# Appendix: Relaxation of two near-degenerate coherences

## Model and conventions

The model is a rigid ¹H–¹⁹F pair, the spin pair of the etchant hydrogen fluoride, with the scalar coupling set to zero and dipolar relaxation as the sole relaxation mechanism. Its results belong to the model, not to the etchant. Spin $I$ is ¹H and spin $S$ is ¹⁹F. Hamiltonians are in angular-frequency units, and $z$ points against the field $B$, so that

$$H_0=\omega_I I_z+\omega_S S_z,\qquad \omega_{I,S}=\gamma_{I,S}B,\qquad d=\omega_I-\omega_S .$$

With internuclear distance $a$ and unit vector $\mathbf n$ along the pair, the dipolar coupling is

$$H_D=b\,[\mathbf I\cdot\mathbf S-3(\mathbf I\cdot\mathbf n)(\mathbf S\cdot\mathbf n)],\qquad b=\frac{\mu_0\gamma_I\gamma_S\hbar}{4\pi a^3}.$$

The pair tumbles isotropically, and the correlation function of $H_D$ decays as $e^{-t/\tau}$. The premises are weak coupling, $b\tau\ll1$, and extreme narrowing, $(\omega_I+\omega_S)\tau\ll1$. Second-order relaxation theory then gives, for the transverse part of the density operator $\sigma$,

$$\dot\sigma=-i[H_0,\sigma]-\tau\,\langle[H_D,[H_D,\sigma]]\rangle_{\mathbf n}.$$

**Self-rate and cross-rate.** In axes fixed to the pair, with the third axis along $\mathbf n$, $H_D=b\sum_k c_kI_kS_k$ with $c=(1,1,-2)$. For two spins 1/2,

$$[H_D,[H_D,I_1]]=b^2\left(\frac{c_2^2+c_3^2}{4}\,I_1-\frac{c_2c_3}{2}\,S_1\right),$$

and cyclically for the other components. A component perpendicular to $\mathbf n$ therefore gives $b^2(\tfrac54 I+S)$, and the parallel one gives $b^2(\tfrac12 I-\tfrac12 S)$. Since $\langle n_jn_k\rangle=\delta_{jk}/3$, the average takes the perpendicular result with weight 2/3 and the parallel one with weight 1/3:

$$\tau\langle[H_D,[H_D,I_+]]\rangle=R\,I_++r\,S_+,\qquad R=b^2\tau,\qquad r=\tfrac12b^2\tau .$$

The same holds with $I$ and $S$ exchanged. Let $p_I=\langle I_+\rangle$ and $p_S=\langle S_+\rangle$, both in the frame rotating at $(\omega_I+\omega_S)/2$. They obey

$$\dot p_I=\left(\tfrac{i}{2}d-R\right)p_I-r\,p_S,\qquad \dot p_S=\left(-\tfrac{i}{2}d-R\right)p_S-r\,p_I .$$

**Parameters.** The assumed gyromagnetic ratios are $\gamma_I/2\pi=$ 4.26 × 10⁷ s$^{-1}$ T$^{-1}$ and $\gamma_S/2\pi=$ 4.01 × 10⁷ s$^{-1}$ T$^{-1}$. The assumed distance is $a=$ 0.1 nm, and the assumed correlation time is $\tau=$ 2 × 10⁻¹¹ s. They give $b=$ 7.11 × 10⁵ s$^{-1}$, $R=$ 10.1 s$^{-1}$ and $r=$ 5.06 s$^{-1}$.

The field runs from 5 T down to the microtesla range. At 5 T, $(\omega_I+\omega_S)\tau=$ 0.0520, and $b\tau=$ 1.42 × 10⁻⁵, so both premises hold over the whole range.

## A wrong attempt

**The answer in this section is wrong.** The question is how fast each of the two lines decays at 5 µT, and how wide it is.

1. The lines lie $d/2\pi=$ 12.5 Hz apart, while the ¹H frequency is 213 Hz. The relative difference is 5.87 %.
2. Spins with such similar frequencies count as like spins, just as two protons do even when a chemical-shift difference resolves their lines.
3. For like spins the coherence to follow is the sum $F=p_I+p_S$, which obeys $\dot F=-(R+r)F$.
4. Each resolved line therefore has
$$\frac1{T_2}=R+r=\tfrac32\,b^2\tau ,$$
which is 15.2 s$^{-1}$, and a full width at half maximum of $1/(\pi T_2)=$ 4.83 Hz.

## The symptom

The two equations of motion have two normal modes. The sum of their eigenvalues is the trace of the coefficient matrix,

$$\lambda_++\lambda_-=\left(\tfrac{i}{2}d-R\right)+\left(-\tfrac{i}{2}d-R\right)=-2R .$$

The two decay rates must therefore add up to $2R=$ 20.2 s$^{-1}$, whatever the field. The attempt assigns $\tfrac32R$ to both lines, a total of $3R=$ 30.3 s$^{-1}$. Two modes cannot both relax at the like-spin rate.

## The faulty line

The fault is in line 2. It judges likeness by $d/\omega_I=(\gamma_I-\gamma_S)/\gamma_I$, a ratio from which the field cancels. By that test the pair would be as "like" at 5 T as at 5 µT. The equations of motion contain no such ratio: in the rotating frame $d$ competes with the cross-rate $r$.

Line 3 carries the fault into the algebra. With $D=p_I-p_S$, the sum and difference of the two equations are

$$\dot F=-(R+r)F+\tfrac{i}{2}d\,D,\qquad \dot D=-(R-r)D+\tfrac{i}{2}d\,F .$$

The attempt dropped the term in $D$. That step requires $d=0$, which contradicts the resolved lines.

## The mended derivation

**Eigenvalues.** The characteristic equation is $(\lambda+R)^2=r^2-d^2/4$, so

$$\boxed{\lambda_\pm=-R\pm\sqrt{r^2-\frac{d^2}{4}}}$$

Here $r>0$ and $d\ge0$. There are two regimes.

**Resolved lines, $d>2r$.** The root is imaginary. Both modes decay at $R$, and their frequencies in the rotating frame are $\pm\Omega$, with

$$\Omega=\sqrt{\frac{d^2}{4}-r^2}=\frac d2-\frac{r^2}{d}+\dots\qquad(d\gg r).$$

The cross terms pull each line towards the other by $r^2/d$ to leading order, and they leave the decay rate at

$$\frac1{T_2}=R=b^2\tau .$$

In terms of $F$ and $D$, the splitting carries the coherence back and forth between a combination that relaxes at $R+r$ and one that relaxes at $R-r$. The modes decay at the mean of the two rates.

**Merged lines, $d<2r$.** The root is real. Both modes have the mean frequency, and their decay rates are $R\pm\kappa$ with $\kappa=\sqrt{r^2-d^2/4}$. As $d\to0$ the rates become $R+r=\tfrac32b^2\tau$ for $F$ and $R-r=\tfrac12b^2\tau$ for $D$. This is the origin of the factor 3/2 between like and unlike spins: it belongs to the sum coherence at vanishing splitting.

The passage from merged to resolved lines at $d=2r$ is plotted as the decay rates of the two modes against $d/2r$, with $R=$ 10.1 s$^{-1}$ and $r=$ 5.06 s$^{-1}$ held fixed. The two rates approach each other as the splitting grows, meet at $R$ when $d=2r$, and coincide from there on. Only the faster mode reaches the like-spin rate $R+r$, and only at $d=0$.

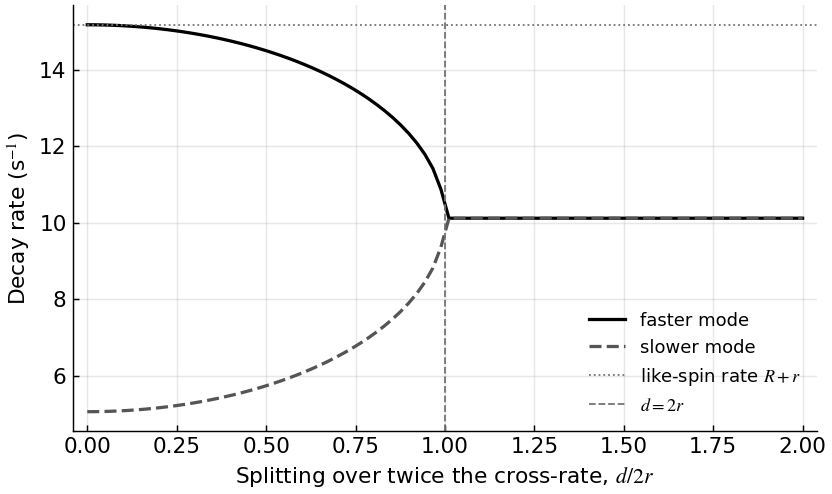

**The secular approximation.** This approximation drops $r$ from the equations of motion. In the interaction frame the cross term carries the factor $e^{\pm idt}$, and

$$\left|\int_0^t r\,e^{\pm idt'}\,dt'\right|=\frac{2r}{d}\left|\sin\frac{dt}{2}\right|\le\frac{2r}{d},$$

so the step is justified for $d\gg2r$. Below $d=2r$ it fails in kind: it predicts two frequencies with one decay rate, where the full equations give one frequency with two decay rates.

**The total signal.** Let both spins start with the same polarisation, $p_I(0)=p_S(0)$. For $d>2r$ the solution is

$$F(t)=F(0)\,e^{-Rt}\left[\cos\Omega t-\frac r\Omega\sin\Omega t\right].$$

Its initial slope is $-(R+r)F(0)$ for any splitting, although each line decays at $R$. The two statements agree because the lines have complex amplitudes $\tfrac12(1\pm ir/\Omega)$, that is, phases $\pm\arctan(r/\Omega)$. An initial slope of $R+r$ is thus no evidence for a like-spin linewidth.

**Two protons.** For two protons with a chemical-shift difference $d$, the same equations hold with $\gamma_S=\gamma_I$ in $b$. Under the premises above, their resolved lines also decay at $b^2\tau$, not at $\tfrac32b^2\tau$.

## The pair from high field to microtesla field

The lines merge at $d=2r$, which means

$$B_{\rm m}=\frac{2r}{\gamma_I-\gamma_S}=\frac{b^2\tau}{\gamma_I-\gamma_S}.$$

For the model pair $B_{\rm m}=$ 0.644 µT. The table follows from the eigenvalues.

| Field | $d/2r$ | Line separation (Hz) | Decay rates of the two modes (s$^{-1}$) |
|---|---|---|---|
| 5 T | 7.76 × 10⁶ | 1.25 × 10⁷ | 10.1, 10.1 |
| 5 µT | 7.76 | 12.4 | 10.1, 10.1 |
| 1 µT | 1.55 | 1.91 | 10.1, 10.1 |
| 0.1 µT | 0.155 | 0 | 15.1, 5.12 |

## Size of the error

At 5 µT the pair is in the resolved regime. After correction of its phase, each line is a Lorentzian of full width $R/\pi$.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| $1/T_2$ (s$^{-1}$) | 15.2 | 10.1 |
| $T_2$ (s) | 0.0659 | 0.0989 |
| Full width (Hz) | 4.83 | 3.22 |

The attempt overestimates the rate and the width by 50 % and makes $T_2$ too short by one third. The same factor 3/2 applies at every field above $B_{\rm m}$, including 5 T.

What the cross terms do at 5 µT is shift and phase the lines. Each line moves by 0.0521 Hz, against 0.0518 Hz from the leading term $r^2/d$, and its phase is 7.40 degrees in magnitude.

At 0.1 µT the lines have merged. The like-spin rate then exceeds the rate of the faster mode by 0.41 %, and this difference vanishes as $d\to0$.

The slip also distorts a distance derived from a resolved line. For a given decay rate and $\tau$, the like-spin formula returns a value of $b^2$ that is too small by the factor 2/3. Because $b^2\propto a^{-6}$, the distance comes out too large by the factor $(3/2)^{1/6}=$ 1.07.